## Counting the vacancies

Take rocksalt $(\mathrm{GeTe})_n(\mathrm{Sb_2Te_3})_m$ with $n,m\ge 0$, not both zero. The premises are a full Te sublattice, every Ge and Sb atom on its own cation site, and formal charges Ge²⁺, Sb³⁺ and Te²⁻.

**Predict:** how many cation sites does one formula unit bring?

Rocksalt has equally many cation and anion sites, so $n+3m$ Te atoms bring $n+3m$ cation sites. The $n+2m$ cations leave $m$ of them empty:

$$f=\frac{m}{n+3m}.$$

The charges balance: $2n+3(2m)-2(n+3m)=0$. Each vacancy accompanies two Sb atoms.

## Reducing the variables

**Predict:** what happens to $f$ if $n$ and $m$ both double?

Nothing, because the composition is unchanged. For $n>0$, $f$ therefore depends on the ratio $r=m/n$ alone:

$$f=\frac{r}{1+3r}.$$

A vacancy density needs a length. The model's length is the cubic lattice parameter $a$, taken as independent of $r$. The cubic cell holds four cation sites, so for $r>0$

$$N_V=\frac{4f}{a^3},\qquad \ell=N_V^{-1/3}=a\left(\frac{1+3r}{4r}\right)^{1/3},$$

where $\ell$ is the edge of a cube holding one vacancy on average. At fixed $r$, $N_V\propto a^{-3}$ and $\ell\propto a$ for every $a>0$, so $a$ introduces no crossover.

## Small and large regimes

**Predict:** which term of $1+3r$ dominates at each end?

Expanding in $r$, then in $1/r$, gives:

| Regime | At fixed $m$ | At fixed $n$ | $f$ | $\ell/a$ |
|---|---|---|---|---|
| $r\ll 1/3$ | large $n$ | small $m$ | $r-3r^2+\dots$ | $(4r)^{-1/3}(1+r+\dots)$ |
| $r\gg 1/3$ | small $n$ | large $m$ | $\frac13-\frac{1}{9r}+\dots$ | $(3/4)^{1/3}\left(1+\frac{1}{9r}+\dots\right)$ |

Dilute vacancies thus grow linearly with $m$, while at large $m$ the fraction saturates at $1/3$.

## Locating the crossovers

**Predict:** where do the two leading forms of $f$ meet?

Setting $r=1/3$ gives $n=3m$, where $f=1/6$, half the saturation value. The leading forms exceed $f$ by the relative amounts

$$\frac{r}{f}-1=3r,\qquad \frac{1/3}{f}-1=\frac{1}{3r},$$

which are equal at this same point.

Compared with its two leading forms, $r$ and $1/3$, the full fraction $f$ lies below both over the whole plotted range of $r$. On the logarithmic axes it follows the rising line at small $r$, then bends towards the constant level, and it is furthest below the lower of the two forms where they cross, at $r=1/3$.

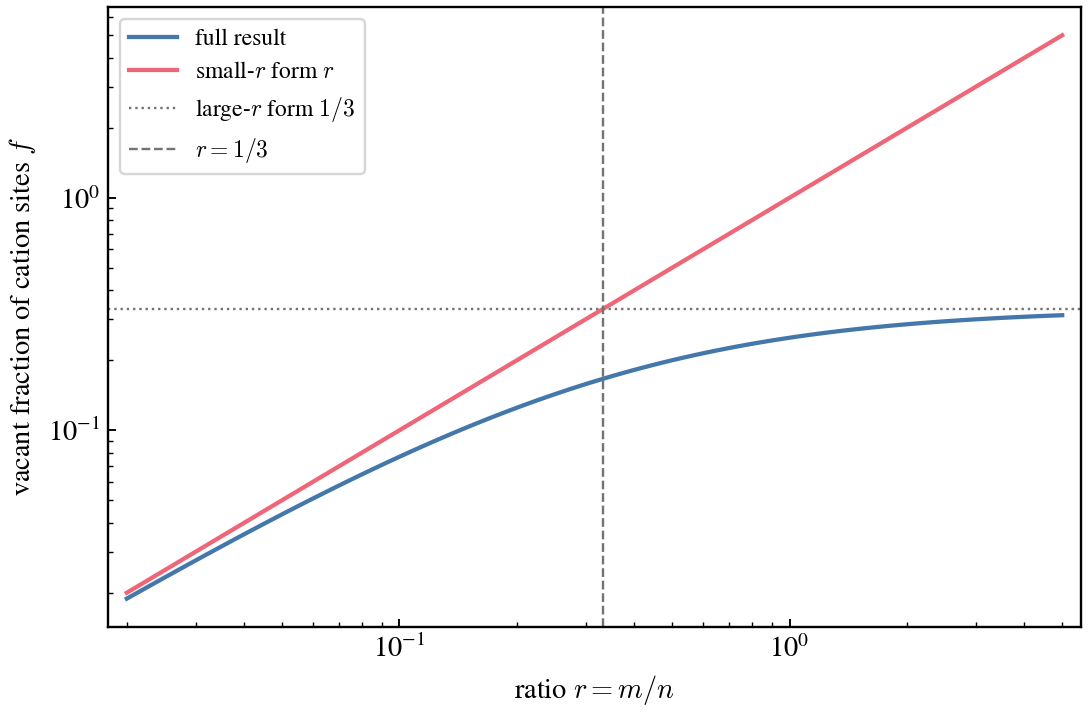

The spacing has a second marker. Setting $\ell=a$ requires $4r=1+3r$, hence $r=1$, or $n=m$: one vacancy per cubic cell.

## Numbers for Ge₈Sb₂Te₁₁

Here $n=$ 8 and $m=$ 1, so $r=1/8$, on the GeTe-rich side of both markers.

**Predict:** does the linear estimate lie above or below the full result?

It lies above, since $3r>0$. Including the quadratic term puts the estimate below, because

$$f-(r-3r^2)=\frac{9r^3}{1+3r}>0.$$

| Expression | Vacant cation sites (%) |
|---|---|
| $r$ | 12.5 |
| $r-3r^2$ | 7.81 |
| $m/(n+3m)=1/11$ | 9.09 |

With an assumed lattice parameter $a=$ 0.6 nm, the model gives $N_V=$ 1.68 × 10²¹ cm⁻³ and $\ell=$ 0.841 nm.

**Final check:** 11 Te atoms bring 11 cation sites; 8 Ge and 2 Sb atoms fill 10, leaving one vacant.